\section*{Good cores under clustering: a two-core model}

A processor has $N$ cores. Let $K$ be the number of good cores, where a core is good if it has no fault. All cores of one processor share a random factor $G$, which has a gamma distribution with mean 1 and shape $a$. Given $G=g$, the fault numbers of the cores are independent Poisson variables, each with mean $mg$. Thus $m$ is the mean fault number per core. The claim to be understood is
\begin{equation}
\operatorname{Var}K = N\,y(1-y) + N(N-1)\,(y_2-y^2),
\label{eq:general}
\end{equation}
\begin{equation}
y=\left(1+\frac{m}{a}\right)^{-a},\qquad
y_2=\left(1+\frac{2m}{a}\right)^{-a}.
\label{eq:yields}
\end{equation}

\subsection*{Step 1: Choose the smallest model}

\textbf{Predict.} What is the smallest $N$ for which the second term of \eqref{eq:general} can contribute?

\textbf{Check.} For $N=1$ the factor $N(N-1)$ vanishes, so two cores are needed. Take $N=2$ and an assumed shape $a=1$, for which $G$ has the density $e^{-g}$ on $g>0$. The numbers below use $m=0.3$.

\subsection*{Step 2: Find the three probabilities}

Given $g$, a core is good with probability $e^{-mg}$. Averaging over $g$ gives
\begin{equation}
y=\int_0^\infty e^{-g}e^{-mg}\,dg=\frac{1}{1+m}.
\end{equation}

\textbf{Predict.} Is the probability that both cores are good equal to $y^2$, or larger?

\textbf{Check.} Given $g$, both are good with probability $e^{-2mg}$, so
\begin{equation}
y_2=\int_0^\infty e^{-g}e^{-2mg}\,dg=\frac{1}{1+2m}.
\end{equation}
The difference $y_2-y^2$ is the variance of $e^{-mG}$, which is positive because $G$ varies. Hence $y_2$ is larger: here $y_2=0.625$ and $y^2=0.592$.

One good core has probability $2(y-y_2)$, and none has $1-2y+y_2$. The full distribution is
\begin{equation}
\begin{aligned}
P(K=2)&=\frac{1}{1+2m}=0.625,\\
P(K=1)&=\frac{2m}{(1+m)(1+2m)}=0.288,\\
P(K=0)&=\frac{2m^2}{(1+m)(1+2m)}=0.0865.
\end{aligned}
\end{equation}

\subsection*{Step 3: Compute the variance directly}

\textbf{Predict.} Before reading on, form $E[K^2]$ from these probabilities and subtract the squared mean.

\textbf{Check.} The mean is $2y=2/(1+m)$, and
\begin{equation}
E[K^2]=P(K=1)+4P(K=2)=\frac{4+6m}{(1+m)(1+2m)}.
\end{equation}
Therefore
\begin{equation}
\operatorname{Var}K=\frac{4+6m}{(1+m)(1+2m)}-\frac{4}{(1+m)^2}
=\frac{2m(1+3m)}{(1+m)^2(1+2m)}=0.422.
\label{eq:two}
\end{equation}

\subsection*{Step 4: Compare with the general statement}

For $a=1$ the two ingredients of \eqref{eq:general} are
\begin{equation}
y(1-y)=\frac{m}{(1+m)^2},\qquad
y_2-y^2=\frac{m^2}{(1+m)^2(1+2m)}.
\label{eq:parts}
\end{equation}
With $N=2$, each is multiplied by 2. The terms are $0.355$ and $0.0666$, and their sum is
\begin{equation}
\frac{2m(1+2m)+2m^2}{(1+m)^2(1+2m)}
=\frac{2m(1+3m)}{(1+m)^2(1+2m)},
\end{equation}
in agreement with \eqref{eq:two}.

\subsection*{Step 5: Go from two cores to eight}

\textbf{Predict.} Does a third core require a new kind of average, such as the probability that three cores are all good?

\textbf{Check.} It does not. Write $K=\sum_i X_i$, with $X_i=1$ for a good core and $X_i=0$ otherwise. Then
\begin{equation}
\operatorname{Var}K=\sum_i\operatorname{Var}X_i+\sum_{i\ne j}\operatorname{Cov}(X_i,X_j).
\end{equation}
There are $N$ variances $y(1-y)$ and $N(N-1)$ ordered pairs with covariance $y_2-y^2$. This is \eqref{eq:general}. For general shape, the averages in \eqref{eq:yields} follow from
\begin{equation}
\int_0^\infty \frac{a^a g^{a-1}e^{-ag}}{\Gamma(a)}\,e^{-smg}\,dg
=\left(1+\frac{sm}{a}\right)^{-a},\qquad s=1,2.
\end{equation}

For $a=1$, dividing the two parts in \eqref{eq:parts} gives the correlation between two cores, $\rho=m/(1+2m)=0.188$. Hence
\begin{equation}
\operatorname{Var}K=N\,y(1-y)\left[1+(N-1)\frac{m}{1+2m}\right].
\label{eq:scaled}
\end{equation}

Now apply this to a model 8-core mobile processor in early production, with the same $m$ and assumed shape. The mean is $Ny=6.15$ good cores. The first term of the variance is $1.42$, the second is $1.86$, and the total is $3.28$. The standard deviation is $1.81$ cores. Independent cores with the same $y$ would have a standard deviation of $1.19$ cores.

The variance of $K$ and its two terms are plotted against the mean fault number per core $m$, with $N=8$ and $a=1$ held fixed. At small $m$ the first term is the larger one. The two are equal at $m=0.200$, and beyond this value the covariance term makes up most of the variance.

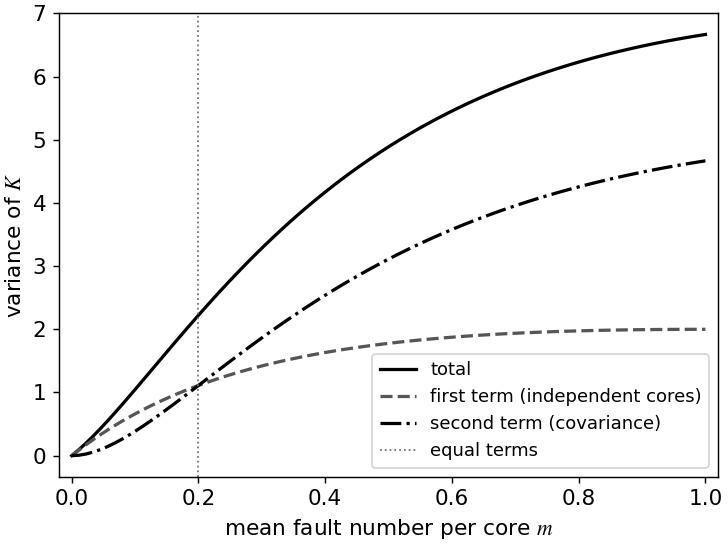

\subsection*{Your turn}

With $m$ and $a$ unchanged, from which core count on does the covariance term exceed the first term?

\textbf{Solution.} By \eqref{eq:scaled}, the condition is $(N-1)m/(1+2m)>1$, or
\begin{equation}
N>1+\frac{1+2m}{m}=6.33.
\end{equation}
The smallest such whole number is $7$.